Dear colleague,

The acceleration of an atom's dipole follows from the electron density at a single instant, and its Fourier transform differs from the scaled transform of the dipole by terms fixed at the end of the record. I derive both statements for you in a problem on hydrogen at 800 nm.

\section*{Problem}

I use SI units, with electron mass $m$ and electron charge $-e$, $e>0$. The electrons are nonrelativistic, the nucleus is fixed at the origin, and the laser is a classical field $E(t)$ along $z$ in the dipole approximation. The potential energy of an electron is
\begin{equation}
v(\mathbf r,t)=v_{\mathrm{nuc}}(\mathbf r)+eE(t)\,z .
\label{eq:v}
\end{equation}
For hydrogen $v_{\mathrm{nuc}}=-E_{\mathrm h}a_0/r$, where $a_0=52.92$ pm is the Bohr radius and $E_{\mathrm h}=\hbar^2/(ma_0^2)=27.21$ eV is the Hartree energy. The density $n$ integrates to the electron number $N$. I call
\begin{equation}
d(t)=\int z\,n(\mathbf r,t)\,d^3r
\end{equation}
the dipole; it is a length, and the electric dipole moment is $-ed$.

A hydrogen atom starts in its $1s$ state. It is driven by a pulse of wavelength $\lambda=800$ nm and peak intensity $I=\epsilon_0cE_0^2/2=5.0 \times 10^{13}$ W/cm$^2$, lasting $N_c=4$ cycles:
\begin{equation}
E(t)=E_0\sin^2\Bigl(\frac{\pi t}{T}\Bigr)\sin\omega_0t,\qquad
\omega_0=\frac{2\pi c}{\lambda},\qquad T=\frac{2\pi N_c}{\omega_0}.
\end{equation}
The field vanishes outside $0\le t\le T$.

(a) For $N$ electrons in any static $v_{\mathrm{nuc}}$, express $\ddot d$ as an explicit functional of the density. Deduce a condition on the exchange-correlation potential.

(b) Place the atom in a static field equal to $E_0$. To first order in the field, find the size $A_1$ of the dipole and the force of the nucleus on the electron.

(c) Assume, as a model, that the pulse leaves the atom in a superposition of $1s$ and $2p_z$, with an assumed $2p_z$ population $w=0.0001$ and an assumed phase lag $\phi=0.75\pi$ of the $2p_z$ amplitude at $t=T$. Find the frequency $\omega_{21}$ and amplitude $D$ of the free dipole oscillation, and the values $d(T)$ and $\dot d(T)$. Obtain $\ddot d(T)$ both by differentiation and from the functional.

(d) Relate the length, velocity and acceleration spectra of a record that ends at $T$. Evaluate them at the harmonic $q=15$ for the assumed model trace
\begin{equation}
d(t)=\sin^2\Bigl(\frac{\pi t}{T}\Bigr)\bigl[-A_1\sin\omega_0t+A_q\sin q\omega_0t\bigr]
+D\,g(t)\cos\bigl[\omega_{21}(t-T)+\phi\bigr],
\label{eq:trace}
\end{equation}
\begin{equation}
g(t)=\frac{t}{T}-\frac{\sin\Omega t}{2\pi},\qquad \Omega=\frac{2\pi}{T},
\end{equation}
with an assumed harmonic amplitude $A_q=0.005$ pm.

(e) Find what the three spectra become when the free oscillation after $T$ is added to the record.

\section*{Solution}

\subsection*{(a) The functional}

With the Coulomb repulsion $u(r)=e^2/(4\pi\epsilon_0r)$, the Hamiltonian is
\begin{equation}
\hat H=\sum_{i=1}^N\Bigl[\frac{\hat{\mathbf p}_i^2}{2m}+v(\mathbf r_i,t)\Bigr]
+\sum_{i<j}u(|\mathbf r_i-\mathbf r_j|).
\end{equation}
I take the wave function to decay fast enough for $d$ to exist and for surface terms to vanish. I also take the density to be bounded at the nucleus, so that the $1/r^2$ force is integrable.

Ehrenfest's theorem says that the expectation value of an operator $\hat A$ without explicit time dependence changes at the rate $(i/\hbar)\langle[\hat H,\hat A]\rangle$. For $\hat Z=\sum_iz_i$ and $\hat P=\sum_i\hat p_{z,i}$ the commutators are
\begin{equation}
\frac{i}{\hbar}[\hat H,\hat Z]=\frac{\hat P}{m},\qquad
\frac{i}{\hbar}[\hat H,\hat P]=-\sum_i\frac{\partial v(\mathbf r_i,t)}{\partial z_i}.
\end{equation}
The repulsion drops out of the second because $(\partial_{z_i}+\partial_{z_j})\,u(|\mathbf r_i-\mathbf r_j|)=0$ for each pair. What remains is a sum of one-body functions of position, whose expectation value is an integral over the density. Since $d=\langle\hat Z\rangle$,
\begin{equation}
m\ddot d=-\int n\,\partial_zv\,d^3r .
\label{eq:ehr}
\end{equation}
Inserting Eq.~(\ref{eq:v}) gives the result:
\begin{equation}
m\ddot d(t)=F[n(t)]-NeE(t),\qquad
F[n]=-\int n\,\partial_zv_{\mathrm{nuc}}\,d^3r .
\label{eq:main}
\end{equation}
The nuclear force $F$ is linear in the density and involves no earlier time. I made no expansion in $E$, so within the stated premises you may use Eq.~(\ref{eq:main}) at any field strength. For hydrogen, with the polar angle $\theta$ measured from the $z$ axis,
\begin{equation}
F[n]=-E_{\mathrm h}a_0\int n\,\frac{\cos\theta}{r^2}\,d^3r .
\label{eq:FH}
\end{equation}

Now suppose that noninteracting Kohn--Sham electrons in a local potential $v+v_{\mathrm H}+v_{\mathrm{xc}}$, with Hartree part $v_{\mathrm H}$ and exchange-correlation part $v_{\mathrm{xc}}$, reproduce $n(\mathbf r,t)$. Equation~(\ref{eq:ehr}) applies to them with this potential in place of $v$. The net Hartree force is a double integral of $n(\mathbf r)n(\mathbf r')\,\partial_zu(|\mathbf r-\mathbf r'|)$, which changes sign when $\mathbf r$ and $\mathbf r'$ are exchanged and therefore integrates to zero. Hence
\begin{equation}
m\ddot d=F[n]-NeE(t)-\int n\,\partial_zv_{\mathrm{xc}}\,d^3r .
\label{eq:ks}
\end{equation}
The two systems share $n$ and thus $d$. Subtracting Eq.~(\ref{eq:main}) leaves the zero-force theorem,
\begin{equation}
\int n\,\partial_zv_{\mathrm{xc}}\,d^3r=0 .
\end{equation}
If you propagate orbitals with an approximate local $v_{\mathrm{xc}}$, Eq.~(\ref{eq:ks}) still holds, and the second derivative of your dipole departs from Eq.~(\ref{eq:main}) by the net exchange-correlation force divided by $m$. For hydrogen the wave function itself serves as the Kohn--Sham orbital. Then $v_{\mathrm{xc}}=-v_{\mathrm H}$ up to a function of time, and the theorem is satisfied.

\subsection*{(b) The two forces in a static field}

The pulse data give $\omega_0=2.355$ fs$^{-1}$, $\hbar\omega_0=1.55$ eV, $T=10.67$ fs and
\begin{equation}
E_0=\sqrt{\frac{2I}{\epsilon_0c}}=19.4\ \mathrm{V/nm},\qquad
\kappa\equiv\frac{eE_0a_0}{E_{\mathrm h}}=0.0377.
\end{equation}
Write $\rho=r/a_0$, so that $\psi_{1s}=(\pi a_0^3)^{-1/2}e^{-\rho}$. With $\hat H_0$ the field-free Hamiltonian, the first-order correction obeys $(\hat H_0+E_{\mathrm h}/2)\psi^{(1)}=-eE_0z\,\psi_{1s}$. You can confirm by substitution that
\begin{equation}
\psi^{(1)}=-\kappa\Bigl(\rho+\frac{\rho^2}{2}\Bigr)\cos\theta\;\psi_{1s}.
\end{equation}
The density changes by $2\psi_{1s}\psi^{(1)}$, and its spherical part contributes to neither $d$ nor $F$. The integral of $\cos^2\theta$ over the solid angle is $4\pi/3$, so
\begin{equation}
d=-\frac83\,\kappa a_0\int_0^\infty\Bigl(\rho^4+\frac{\rho^5}{2}\Bigr)e^{-2\rho}\,d\rho
=-\frac92\,\kappa a_0,
\end{equation}
\begin{equation}
F=\frac83\,\frac{\kappa E_{\mathrm h}}{a_0}\int_0^\infty\Bigl(\rho+\frac{\rho^2}{2}\Bigr)e^{-2\rho}\,d\rho
=\frac{\kappa E_{\mathrm h}}{a_0}=eE_0,
\end{equation}
the two radial integrals being $27/16$ and $3/8$.

The electron cloud is displaced against the field by $A_1=9\kappa a_0/2=8.99$ pm, and the nucleus pulls it back with $F=19.4$ eV/nm. The field force alone would produce an acceleration of magnitude $eE_0/m=3.41$ nm/fs$^2$. At first order the two terms of Eq.~(\ref{eq:main}) cancel, as they must for a density at rest.

The two integrals weight the density differently. Cutting both at $\rho=2$ shows that the sphere of radius $2a_0$ supplies 86\% of the nuclear force and 28\% of the dipole.

\subsection*{(c) The oscillation left by the pulse}

The second state is $\psi_{2p}=(32\pi a_0^3)^{-1/2}\rho\,e^{-\rho/2}\cos\theta$, with energy $-E_{\mathrm h}/8$. Thus $\hbar\omega_{21}=3E_{\mathrm h}/8=10.2$ eV and $\omega_{21}=15.50$ fs$^{-1}$. For $t\ge T$, apart from an overall phase factor,
\begin{equation}
\psi=\sqrt{1-w}\,\psi_{1s}+\sqrt w\,e^{-i\chi}\psi_{2p},\qquad
\chi=\omega_{21}(t-T)+\phi .
\end{equation}
The terms $\psi_{1s}^2$ and $\psi_{2p}^2$ in the density are even in $z$ and contribute to neither $d$ nor $F$. The cross term $2\sqrt{w(1-w)}\,\psi_{1s}\psi_{2p}\cos\chi$ calls for two integrals:
\begin{equation}
\int\psi_{1s}\,z\,\psi_{2p}\,d^3r
=\frac{a_0}{3\sqrt2}\int_0^\infty\rho^4e^{-3\rho/2}\,d\rho
=\frac{128\sqrt2}{243}\,a_0,
\end{equation}
\begin{equation}
\int\psi_{1s}\,\frac{\cos\theta}{r^2}\,\psi_{2p}\,d^3r
=\frac{1}{3\sqrt2\,a_0^2}\int_0^\infty\rho\,e^{-3\rho/2}\,d\rho
=\frac{2\sqrt2}{27\,a_0^2}.
\end{equation}
The first gives $d=D\cos\chi$, with
\begin{equation}
D=2\sqrt{w(1-w)}\;\frac{128\sqrt2}{243}\,a_0=0.788\ \mathrm{pm}.
\end{equation}
At the end of the pulse the model therefore has $d(T)=D\cos\phi=-0.557$ pm and $\dot d(T)=-\omega_{21}D\sin\phi=-8.64$ pm/fs. A second differentiation yields $\ddot d(T)=-\omega_{21}^2d(T)=134$ pm/fs$^2$.

The second integral, inserted in Eq.~(\ref{eq:FH}), gives the acceleration without a time derivative:
\begin{equation}
\frac{F[n(T)]}{m}=-2\sqrt{w(1-w)}\;\frac{2\sqrt2}{27}\,\frac{E_{\mathrm h}}{ma_0}\cos\phi
=134\ \mathrm{pm/fs^2}.
\end{equation}
The two routes agree for any $w$ and $\phi$, because $\omega_{21}^2=(9/64)\,E_{\mathrm h}/(ma_0^2)$ and $(9/64)(128/243)=2/27$.

\subsection*{(d) The three spectra}

For real $\omega>0$ I define the length, velocity and acceleration amplitudes with the powers of $\omega$ included, so that each has the unit of a velocity:
\begin{equation}
X_L=-\omega^2\int_0^Td\,e^{i\omega t}\,dt,\qquad
X_V=-i\omega\int_0^T\dot d\,e^{i\omega t}\,dt,\qquad
X_A=\int_0^T\ddot d\,e^{i\omega t}\,dt .
\end{equation}
The spectra are their squared moduli, and $X_A$ is the amplitude you obtain by transforming Eq.~(\ref{eq:main}). The atom starts in a stationary, spherical state, so $d(0)=\dot d(0)=0$. One integration by parts in $X_V$ and one in $X_A$ give
\begin{equation}
X_V=X_L-i\omega\,d(T)\,e^{i\omega T},\qquad
X_A=X_V+\dot d(T)\,e^{i\omega T}.
\label{eq:parts}
\end{equation}
Together they read
\begin{equation}
X_A=X_L+B,\qquad B=e^{i\omega T}\bigl[\dot d(T)-i\omega\,d(T)\bigr].
\label{eq:B}
\end{equation}
Since $d(T)$ and $\dot d(T)$ are real, $|B|^2=\dot d(T)^2+\omega^2d(T)^2$. The vanishing of both end values is thus necessary and sufficient for the three amplitudes to coincide.

In the trace (\ref{eq:trace}), $g$ rises from 0 to 1, and its first two derivatives vanish at both ends. The trace therefore starts from rest and joins the oscillation of part (c) with continuous $d$, $\dot d$ and $\ddot d$. Now set $\omega=q\omega_0=35.32$ fs$^{-1}$, a photon energy of 23.2 eV. Because $\omega T=2\pi qN_c$, we have $e^{i\omega T}=1$, and $B$ has real part $-8.64$ pm/fs and imaginary part $19.7$ pm/fs.

To transform the trace, write $\sin^2(\pi t/T)=(1-\cos\Omega t)/2$ and note that $\omega_0=N_c\Omega$. After multiplication by $e^{i\omega t}$, the terms in $A_1$ and $A_q$ are sums of exponentials $e^{ij\Omega t}$ with integer $j$, which integrate to zero unless $j=0$. The $A_1$ term has no such component, and the $A_q$ term contributes $iA_qT/4$. For the term in $D$, integration by parts with $\dot g=(1-\cos\Omega t)/T$ gives, for $k\ne0,\pm\Omega$,
\begin{equation}
\int_0^Tg\,e^{ikt}\,dt=\frac{e^{ikT}}{ik}-\frac{\Omega^2\,(e^{ikT}-1)}{Tk^2(k^2-\Omega^2)} .
\end{equation}
The cosine requires this integral at $k_\pm=\omega\pm\omega_{21}$. The two pieces $e^{ikT}/(ik)$ combine into $B/(\omega^2-\omega_{21}^2)$, so that
\begin{equation}
\int_0^Td\,e^{i\omega t}\,dt=\frac{iA_qT}{4}+\frac{B}{\omega^2-\omega_{21}^2}+R,
\end{equation}
\begin{equation}
R=-\frac{D\Omega^2}{2T}\sum_\pm e^{\pm i(\phi-\omega_{21}T)}\,
\frac{e^{ik_\pm T}-1}{k_\pm^2(k_\pm^2-\Omega^2)} .
\end{equation}
Define $X_\infty=-\omega^2(iA_qT/4+R)$. Its harmonic part has modulus $\omega^2A_qT/4=16.6$ pm/fs, and the remainder has modulus $\omega^2|R|=1.8 \times 10^{-4}$ pm/fs. With Eq.~(\ref{eq:B}),
\begin{equation}
X_L=X_\infty-\frac{\omega^2B}{\omega^2-\omega_{21}^2},\qquad
X_A=X_\infty-\frac{\omega_{21}^2B}{\omega^2-\omega_{21}^2},
\label{eq:LA}
\end{equation}
and $X_V$ follows from Eq.~(\ref{eq:parts}). The values for the model trace are:

\begin{center}
\begin{tabular}{lccc}
\hline
Form & $\mathrm{Re}\,X$ (pm/fs) & $\mathrm{Im}\,X$ (pm/fs) & $|X|^2/|X_\infty|^2$\\
\hline
Length & $10.7$ & $-41.0$ & $6.49$\\
Velocity & $10.7$ & $-21.3$ & $2.06$\\
Acceleration & $2.06$ & $-21.3$ & $1.66$\\
\hline
\end{tabular}
\end{center}

The first two rows differ by $-i\omega d(T)$ and the last two by $\dot d(T)$. In this model an excited population of $0.0001$ makes the length spectrum 3.91 times as large as the acceleration spectrum, although both come from one and the same $d(t)$.

\subsection*{(e) Continuing the record}

Append the free oscillation for $t>T$, multiply it by $e^{-\eta(t-T)}$ inside the transform, and let $\eta\to0^+$. With $s=t-T$ and $\sigma=\eta-i\omega$, the added part of the dipole transform is, for $\omega\ne\omega_{21}$,
\begin{equation}
e^{i\omega T}\int_0^\infty D\cos(\omega_{21}s+\phi)\,e^{-\sigma s}\,ds
=e^{i\omega T}\,\frac{\sigma\,d(T)+\dot d(T)}{\sigma^2+\omega_{21}^2}
\;\longrightarrow\;-\frac{B}{\omega^2-\omega_{21}^2}.
\end{equation}
The length amplitude gains $-\omega^2$ times this quantity. The acceleration amplitude gains $-\omega_{21}^2$ times it, because $\ddot d=-\omega_{21}^2d$ after the pulse. These additions cancel the terms in $B$ in Eq.~(\ref{eq:LA}). The damped boundary term at infinity vanishes, so integration by parts makes the velocity amplitude equal to the other two in the limit. All three become $X_\infty$, and the common spectrum of the model at harmonic 15 is
\begin{equation}
|X_\infty|^2=277\ \mathrm{pm^2/fs^2}.
\end{equation}

If you stop the record at $T$, Eq.~(\ref{eq:LA}) shows that the acceleration amplitude misses $X_\infty$ by $\omega_{21}^2/\omega^2$ times the error of the length amplitude. At this harmonic, which lies above the $1s$--$2p$ line, that factor is $0.193$. You remove the remaining error by adding $\omega_{21}^2B/(\omega^2-\omega_{21}^2)$ to the transform of Eq.~(\ref{eq:main}), with $B$ fixed by the two end values $d(T)$ and $\dot d(T)$.

How little excitation does it take to spoil a record that stops at $T$? The plot shows the three uncorrected spectra of the model at harmonic 15, divided by $|X_\infty|^2$, against the population $w$, with $\phi=0.75\pi$ and $A_q=0.005$ pm held fixed. They meet at the continued-record value as $w\to0$, but at this phase all three rise above it as $w$ grows, the length spectrum most and the acceleration spectrum least, reaching 6.49 and 1.66 times that value already at the assumed $w=0.0001$.

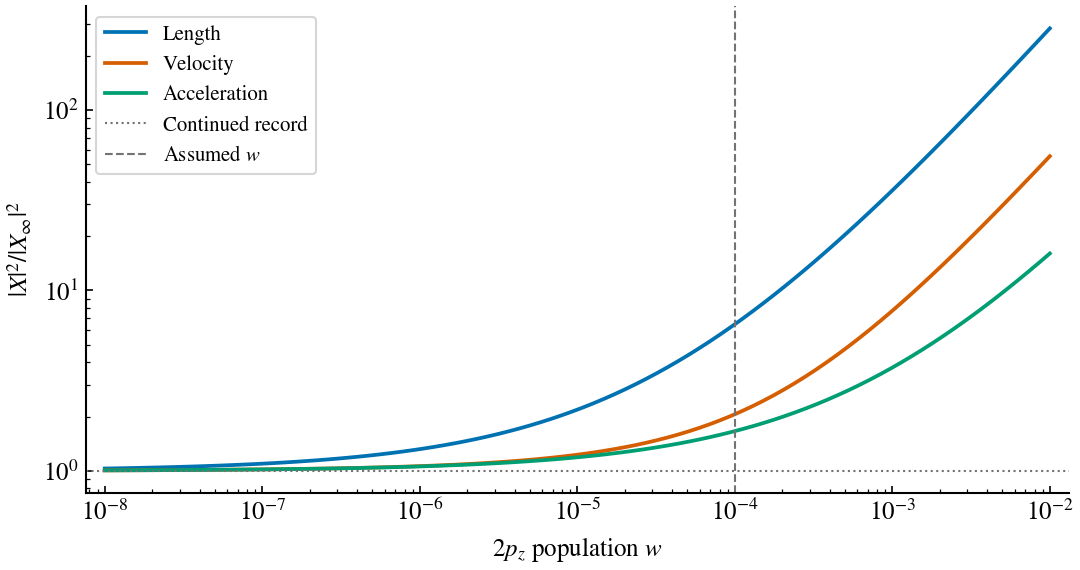

